# Response of $\langle S^2\rangle$ in square H$_4$

**Question.** Square H$_4$ is described by four electrons in four orthonormal orbitals, one per atom, numbered 1 to 4 around the ring. In which direction, and how far, does $\langle S^2\rangle$ move when we change the occupation, delete determinants, distort the square or apply a staggered field?

## The $S^2$ matrix

Spins are in units of $\hbar$. The product $\mathbf s_i\cdot\mathbf s_j$ is $1/4$ for a symmetric triplet pair and $-3/4$ for an antisymmetric singlet pair. The operator that swaps two spins therefore obeys Dirac's identity,

$$P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j .$$

For $N$ electrons, $S^2=3N/4+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$ becomes

$$S^2=\frac{N(4-N)}{4}+\sum_{i<j}P_{ij}.$$

We write determinants as spin strings with the spatial orbitals in fixed order. Since $S^2$ commutes with the antisymmetriser, it acts directly on the string. Closed shells are singlets and drop out, so $N$ may be replaced by the number $v$ of open shells. Swapping parallel spins returns the same string, so at spin projection $M$

$$\langle D|S^2|D\rangle=\frac{v(4-v)}4+\binom{v/2+M}{2}+\binom{v/2-M}{2}=M^2+\frac v2 .$$

Determinants of one configuration that differ by one $\alpha\beta$ interchange couple with $+1$; other off-diagonal elements vanish. Reordering spin orbitals can change the signs, but not the magnitudes.

For $v=4$ and $M=0$, take $D_1,\dots,D_6=\alpha\beta\alpha\beta$, $\beta\alpha\beta\alpha$, $\alpha\alpha\beta\beta$, $\beta\beta\alpha\alpha$, $\alpha\beta\beta\alpha$, $\beta\alpha\alpha\beta$. Then

$$S^2=\begin{pmatrix}2&0&1&1&1&1\\0&2&1&1&1&1\\1&1&2&0&1&1\\1&1&0&2&1&1\\1&1&1&1&2&0\\1&1&1&1&0&2\end{pmatrix}.$$

Energies refer to a model confined to this configuration,

$$H=\sum_{\text{edges }ab}J_{ab}\left(\tfrac12P_{ab}-\tfrac14\right),$$

where $P_{ab}$ swaps the spins in orbitals $a$ and $b$. On the square, each $J_{ab}$ equals an assumed $J$ = 100 meV. Applying the swaps gives the common eigenstates:

| State | $S^2$ | Energy |
|---|---|---|
| $\Psi_0=(2D_1+2D_2-D_3-D_4-D_5-D_6)/\sqrt{12}$ | 0 | $-2J$ |
| $T=(D_1-D_2)/\sqrt2$ | 2 | $-J$ |
| $\Psi_1=(D_3+D_4-D_5-D_6)/2$ | 0 | 0 |
| $T'=(D_3-D_4)/\sqrt2$ | 2 | 0 |
| $T''=(D_5-D_6)/\sqrt2$ | 2 | 0 |
| $Q=(D_1+\dots+D_6)/\sqrt6$ | 6 | $J$ |

## Change 1: alter the occupation of $D_1$

**Reasoning.** Flipping one spin raises the number of parallel pairs from two to three, so $\langle S^2\rangle$ should rise by 1. Moving an electron onto a neighbouring atom instead removes two open shells, each worth $1/2$, so it should fall by 1.

**Calculation.** $M^2+v/2$ starts at 2. It becomes 3 for $(v,M)=(4,1)$ and 1 for $(2,0)$.

## Change 2: delete determinants from $\Psi_0$

**Reasoning.** Because $S^2\Psi_0=0$, the remainder has the same unnormalised expectation value as the deleted piece. Deleting $D_k$, with coefficient $c_k$, should raise $\langle S^2\rangle$ by $2c_k^2$ to leading order. Two deleted determinants with opposite signs and coupling $+1$ should partly compensate.

**Calculation.** Deleting a set $K$ and renormalising gives

$$\langle S^2\rangle=\frac{\sum_{k,l\in K}c_kc_l\,(S^2)_{kl}}{1-\sum_{k\in K}c_k^2}.$$

Deleting $D_3$ gives 0.182, against the estimate 0.167. Deleting $D_1$ gives 1, against 0.667. Deleting both gives 0.857, less than deleting $D_1$ alone, because the cross term $2c_1c_3$ is negative.

## Change 3: distort the square to a rectangle

Represent the distortion by $J_{12}=J_{34}=J(1+\delta)$ and $J_{23}=J_{41}=J(1-\delta)$, with $|\delta|<1$.

**Reasoning.** Every swap commutes with $S^2$, so the ground state keeps $\langle S^2\rangle=0$ unless levels cross. Reversing $\delta$ amounts to relabelling the atoms, so the nondegenerate ground level has no linear shift, and second order lowers it. $T$ stays at $-J$, because the couplings still sum to $4J$ and the off-diagonal contributions of $D_1$ and $D_2$ cancel. The singlet–triplet gap should widen by an amount of order $J\delta^2$.

**Calculation.** The distortion couples $\Psi_0$ to $\Psi_1$ with element $-\sqrt3J\delta$, giving singlet energies $-J\pm J\sqrt{1+3\delta^2}$. The triplets lie at $-J$ and $\pm J\delta$, and $Q$ stays at $J$. The ground state thus remains a singlet, with gap

$$\Delta=J\sqrt{1+3\delta^2}.$$

The gap grows by 1.49 meV at $\delta$ = 0.1 and by 12.7 meV at $\delta$ = 0.3.

## Change 4: apply a staggered field to the square

Add $V=-h(s_{1z}-s_{2z}+s_{3z}-s_{4z})$ with $h>0$.

**Reasoning.** $V$ shifts $D_1$ by $-2h$ and $D_2$ by $+2h$, and annihilates the other four determinants. Hence $V\Psi_0=-\sqrt{8/3}\,h\,T$. Across the gap $J$, the triplet enters with leading-order weight $8\eta^2/3$, where $\eta=h/J$. Its eigenvalue is 2, so we predict a rise,

$$\langle S^2\rangle\simeq\tfrac{16}{3}\eta^2\qquad(\eta\ll1).$$

For $\eta\to\infty$ the ground state becomes $D_1$, and $\langle S^2\rangle$ tends to the diagonal element 2.

**Calculation.** Since $VQ=-(2/\sqrt3)\,h\,T$, the ground state is proportional to $p\Psi_0+T+qQ$. With energy $\varepsilon J$, the $\Psi_0$ and $Q$ rows of the eigenvalue equation give

$$p=-\frac{\sqrt{8/3}\,\eta}{\varepsilon+2},\qquad q=-\frac{2\eta}{\sqrt3\,(\varepsilon-1)} .$$

The $T$ row then gives $(\varepsilon+2)(\varepsilon+1)(\varepsilon-1)=4\eta^2\varepsilon$. Its root below $-2$ fixes

$$\langle S^2\rangle=\frac{2+6q^2}{1+p^2+q^2}.$$

| $h$ (meV) | Predicted $16\eta^2/3$ | Calculated $\langle S^2\rangle$ |
|---|---|---|
| 2 | 0.00213 | 0.00213 |
| 10 | 0.0533 | 0.0500 |
| 50 | 1.33 | 0.554 |

In all three rows the response is positive and smaller than the quadratic prediction. At $h$ = 500 meV the model gives 1.66, still below the strong-field limit of 2.

How far does the quadratic prediction hold as the field grows? The plot compares $16\eta^2/3$ with the calculated $\langle S^2\rangle$ as functions of $h$, on logarithmic axes at fixed $J$ = 100 meV. The curves agree for $h\ll J$, but the prediction crosses the strong-field limit of 2 at $h=\sqrt{3/8}\,J$ = 61.2 meV, whereas the calculated value bends over and approaches that limit from below.

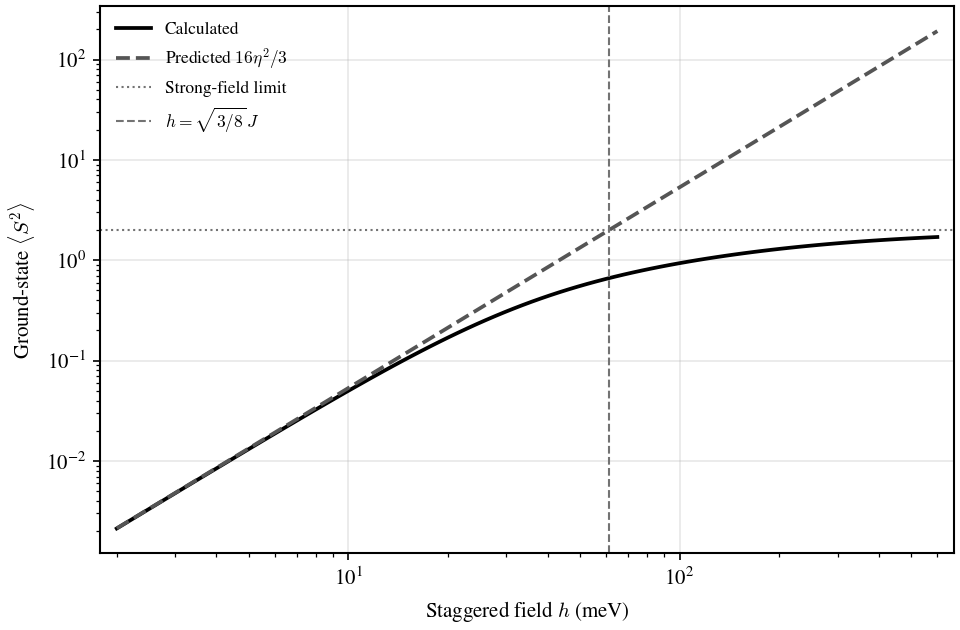

